# Minimum bend angle of a toroidal arc filter

**Lecturer:** A toroidal duct with major radius $R$ and minor radius $a$ blocks every straight macroparticle path when its bend angle is at least

$$\Theta_{\min}=2\arccos\frac{R-a}{R+a}.$$

For any smaller bend angle, some straight path gets through. Both halves of that claim need a proof.

**Student:** First tell me what counts as the duct, and what counts as getting through.

**Lecturer:** Use cylindrical coordinates $(\rho,\varphi,z)$ about the axis of the torus, with $z=0$ as its midplane. The premises are these.

1. The interior of the duct is the set of points with
$$(\rho-R)^2+z^2<a^2,\qquad 0\le\varphi\le\Theta,$$
where $R>a>0$ and $0<\Theta<2\pi$. The discs at $\varphi=0$ and $\varphi=\Theta$ are the entrance and the exit, and $\Theta$ is the bend angle.
2. A macroparticle moves in a straight line until it touches the wall. All forces on it are set to zero.
3. Touching the wall ends the path, and a tangential touch counts.
4. A macroparticle may cross the entrance at any interior point and in any direction.

The duct is blocked if no straight segment runs from the entrance disc to the exit disc with all its points in the interior.

**Student:** Premise 3 disposes of rebounds by decree.

**Lecturer:** It defines the question. A rebounding particle follows a broken line, and the claim concerns unbroken ones.

## Reducing three dimensions to two

**Student:** The usual sketch is a flat ring with a line grazing its inner wall. A real duct has height. Why couldn't a tilted line slip through a larger bend?

**Lecturer:** Project the path onto the midplane. Projection along $z$ leaves $\rho$ and $\varphi$ unchanged, so the projected path sweeps the same azimuth. Since $z^2\ge 0$, premise 1 gives $(\rho-R)^2<a^2$ at every point of the path, hence

$$R-a<\rho<R+a. \tag{1}$$

The projection of any allowed path, tilted or not, therefore lies in the flat ring between radii $R-a$ and $R+a$. An upper bound on the azimuth swept by straight segments in that ring also bounds every tilted path.

**Student:** A line parallel to the axis projects to a single point.

**Lecturer:** Its azimuth is constant, so it cannot go from $\varphi=0$ to $\varphi=\Theta>0$. In every other case the projection is a segment of a straight line in the midplane. Let $p$ be the distance of that line from the centre $O$ of the ring.

If $p=0$, the line passes through $O$. By (1) the segment stays away from $O$, so it lies on one ray from $O$ and its azimuth is again constant. That leaves $p>0$.

## The azimuth along a straight line

**Lecturer:** Let $F$ be the foot of the perpendicular from $O$ to the line, and let $u$ be the signed distance from $F$ along the line, increasing in the direction of travel. A point of the line has component $p$ along $OF$ and component $u$ at right angles to it. Therefore

$$\rho=\sqrt{p^2+u^2}, \tag{2}$$

and its azimuth measured from $OF$, in the sense of travel, is $\arctan(u/p)$. If the segment runs from $u_1$ to $u_2>u_1$, the swept azimuth is

$$\Delta=\arctan\frac{u_2}{p}-\arctan\frac{u_1}{p}. \tag{3}$$

**Student:** Azimuths repeat after a full turn. Could a duct bent by more than half a turn fool this formula?

**Lecturer:** Inside the duct, $\varphi$ varies continuously from $0$ to $\Theta$, because $\rho>0$ and $\Theta<2\pi$. The angle in (3) is also a continuous azimuth along the same path. Two continuous azimuths of one path differ by a constant, apart from a possible choice of sense, so the total change has the same magnitude. A path that gets through must have $\Delta=\Theta$. Each arctangent lies between $-\pi/2$ and $\pi/2$, so $\Delta<\pi$, and no full turn can be hidden.

## No path can sweep the claimed angle

**Lecturer:** Define

$$\beta=\arccos\frac{R-a}{R+a}.$$

The ratio lies between 0 and 1, so $0<\beta<\pi/2$. I will show that $\Delta<2\beta$ for every allowed path.

**Student:** Then the line comes closest to $O$ at $F$, and you use the inner radius there.

**Lecturer:** That works when $F$ belongs to the segment, which means $u_1\le 0\le u_2$. Call this case A. By (1), applied at $F$, we have $p>R-a$. Let $\rho_1$ and $\rho_2$ be the radii at the two ends. Then (2) and the right triangle with hypotenuse $\rho_i$ give

$$\left|\arctan\frac{u_i}{p}\right|=\arccos\frac{p}{\rho_i},\qquad i=1,2.$$

The numerator satisfies $p>R-a$, and the denominator satisfies $\rho_i<R+a$, so

$$\frac{p}{\rho_i}>\frac{R-a}{R+a}.$$

Arccosine is a decreasing function. Each of the two angles is therefore smaller than $\beta$. Since $u_1$ and $u_2$ lie on opposite sides of $F$, or one of them is zero, the two angles add:

$$\Delta=\arccos\frac{p}{\rho_1}+\arccos\frac{p}{\rho_2}<2\beta. \tag{4}$$

**Student:** Now put $F$ outside the segment. Then $p$ may be smaller than $R-a$, and your inequality for $p$ is gone.

**Lecturer:** Call that case B. Reversing the direction of travel leaves the size of the swept angle unchanged, so take $0<u_1<u_2$. Both arctangents in (3) then lie between 0 and $\pi/2$, and so does their difference $\Delta$.

The scalar product of the position vectors of the two ends can be written in two ways:

$$\rho_1\rho_2\cos\Delta=p^2+u_1u_2.$$

Insert $p^2=\rho_1^2-u_1^2$ and divide by $\rho_1$:

$$\rho_2\cos\Delta=\rho_1+\frac{u_1(u_2-u_1)}{\rho_1}>\rho_1. \tag{5}$$

The added term is positive because $u_1>0$ and $u_2>u_1$. With (1),

$$\cos\Delta>\frac{\rho_1}{\rho_2}>\frac{R-a}{R+a}=\cos\beta,$$

so $\Delta<\beta<2\beta$.

**Student:** So a path that moves steadily outward gets less than half of the claimed angle.

**Lecturer:** Yes, by (5). Cases A and B cover all positions of $F$. Every allowed path sweeps less than $2\beta$, while a path through the filter must sweep $\Theta$. Hence every duct with $\Theta\ge 2\beta$ is blocked.

## Every smaller bend leaves a path

**Student:** You have shown that $2\beta$ is enough. Perhaps your inequalities were generous and a smaller bend would do.

**Lecturer:** Suppose $\Theta<2\beta$. I will construct a path that gets through. Half the bend angle is smaller than $\beta$, and cosine decreases between 0 and $\pi/2$, so

$$\cos\frac{\Theta}{2}>\frac{R-a}{R+a}>0.$$

Rearranged, this is

$$\frac{R-a}{\cos(\Theta/2)}<R+a.$$

There is consequently a radius $\rho_e$ with

$$\frac{R-a}{\cos(\Theta/2)}<\rho_e<R+a. \tag{6}$$

In the midplane, mark one point at radius $\rho_e$ on the entrance and another at radius $\rho_e$ on the exit. Join them by a straight segment.

**Student:** The ends are inside the openings, since $\rho_e$ exceeds $R-a$ and stays below $R+a$. What about the middle?

**Lecturer:** The two ends and $O$ form an isosceles triangle with apex angle $\Theta<\pi$. The foot $F$ is the midpoint of the segment, and its distance from $O$ is

$$p=\rho_e\cos\frac{\Theta}{2}>R-a,$$

by the left inequality in (6). By (2), the radius along the segment lies between $p$ and $\rho_e$. Thus $R-a<\rho<R+a$ everywhere on it, and $z=0$, so the segment lies in the interior. Its azimuth runs from $0$ to $\Theta$. The path gets through.

**Student:** At $\Theta=2\beta$ the interval in (6) closes.

**Lecturer:** Its two ends both become $R+a$. The limiting line starts at the outer rim of the entrance, touches the inner wall at its midpoint and ends at the outer rim of the exit. Under premise 3 that line is stopped. The value $2\beta$ therefore belongs to the blocked ducts, and it is the smallest bend angle that does:

$$\boxed{\Theta_{\min}=2\arccos\frac{R-a}{R+a}} \tag{7}$$

## A form that can be solved for the duct width

**Student:** Suppose the bend is fixed and I may choose the tube. Must I undo the arccosine each time?

**Lecturer:** Use the half-angle identity with $\cos\beta=(R-a)/(R+a)$:

$$\tan^2\frac{\beta}{2}=\frac{1-\cos\beta}{1+\cos\beta}=\frac{2a/(R+a)}{2R/(R+a)}=\frac{a}{R}.$$

Since $\beta/2$ is positive and below $\pi/4$, the positive root applies. With $\Theta_{\min}=2\beta$,

$$\Theta_{\min}=4\arctan\sqrt{\frac{a}{R}}. \tag{8}$$

The required bend depends on the ratio $a/R$ and increases with it. For a fixed bend $0<\Theta<\pi$, the condition $\Theta\ge\Theta_{\min}$ becomes

$$a\le R\tan^2\frac{\Theta}{4}, \tag{9}$$

because tangent increases between 0 and $\pi/4$.

**Student:** I would have drawn the grazing line from the centre of the entrance to the centre of the exit. That gives $2\arccos[(R-a)/R]$.

**Lecturer:** Your line has end radius $R$, whereas premise 4 admits end radii up to $R+a$. Since $(R-a)/R>(R-a)/(R+a)$, your angle is smaller than $\Theta_{\min}$. By the construction above, a duct with your angle leaves a path between points nearer the outer rims.

The bend angle is plotted here against $a/R$, once as $\Theta_{\min}$ from (8) and once for your centre-to-centre line. Both curves rise with $a/R$, and yours stays below $\Theta_{\min}$ everywhere between the two ends of the axis. A duct whose bend lies between the curves stops the centre-to-centre line but still lets other straight paths through.

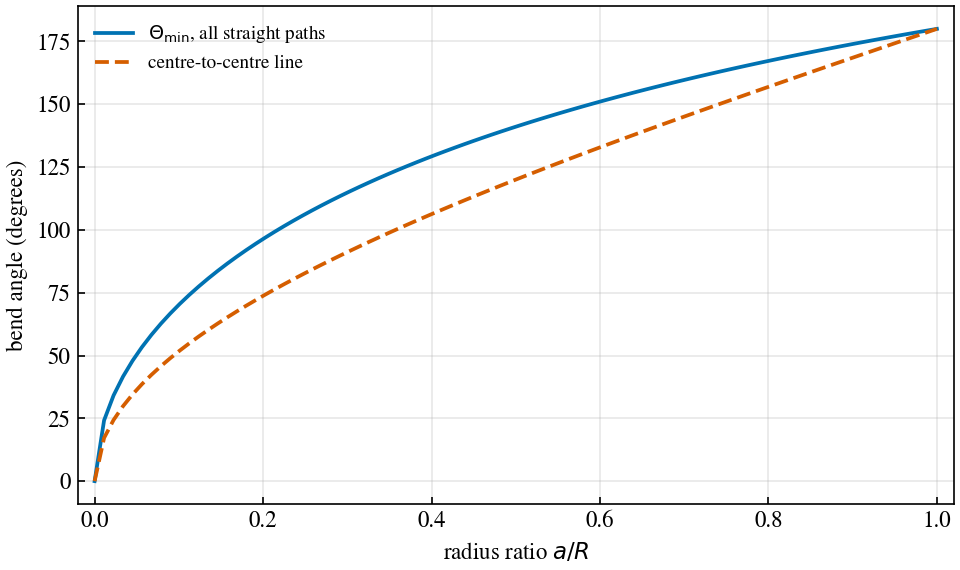

## The wide chromium arc filter

**Student:** Let me try the chromium filter, with $R$ = 300 mm and $a$ = 100 mm. Which property of chromium do I need?

**Lecturer:** None. Under the four premises, (7) contains the two radii and nothing else. Start with the inner and outer radii of the ring.

**Student:** The inner radius is 200 mm and the outer radius is 400 mm. Their ratio is 0.500, whose arccosine is 60°. Doubling it gives $\Theta_{\min}$ = 120°. My centre-to-centre line would have given 96.4°.

**Lecturer:** Check it with (8).

**Student:** The ratio $a/R$ is 0.333, its square root is 0.577, and the arctangent of that is 30°. Four times this is 120°, in agreement. But a 90° duct already turns the exit at right angles to the entrance. Surely that hides one from the other?

**Lecturer:** Apply (6) to a 90° duct with the same radii. The end radius $\rho_e$ may lie anywhere between 283 mm and 400 mm. Take the middle of that interval, 341 mm. The midpoint of the path is then 241 mm from the axis, which clears the inner wall by 41.4 mm. The ends clear the outer wall by 58.6 mm. A macroparticle on this line flies straight through.

**Student:** And if I insist on 90° while keeping $R$?

**Lecturer:** Then (9) limits the minor radius to 51.5 mm. With the minor radius kept at 100 mm, the duct must bend by at least 120° to block every straight macroparticle path.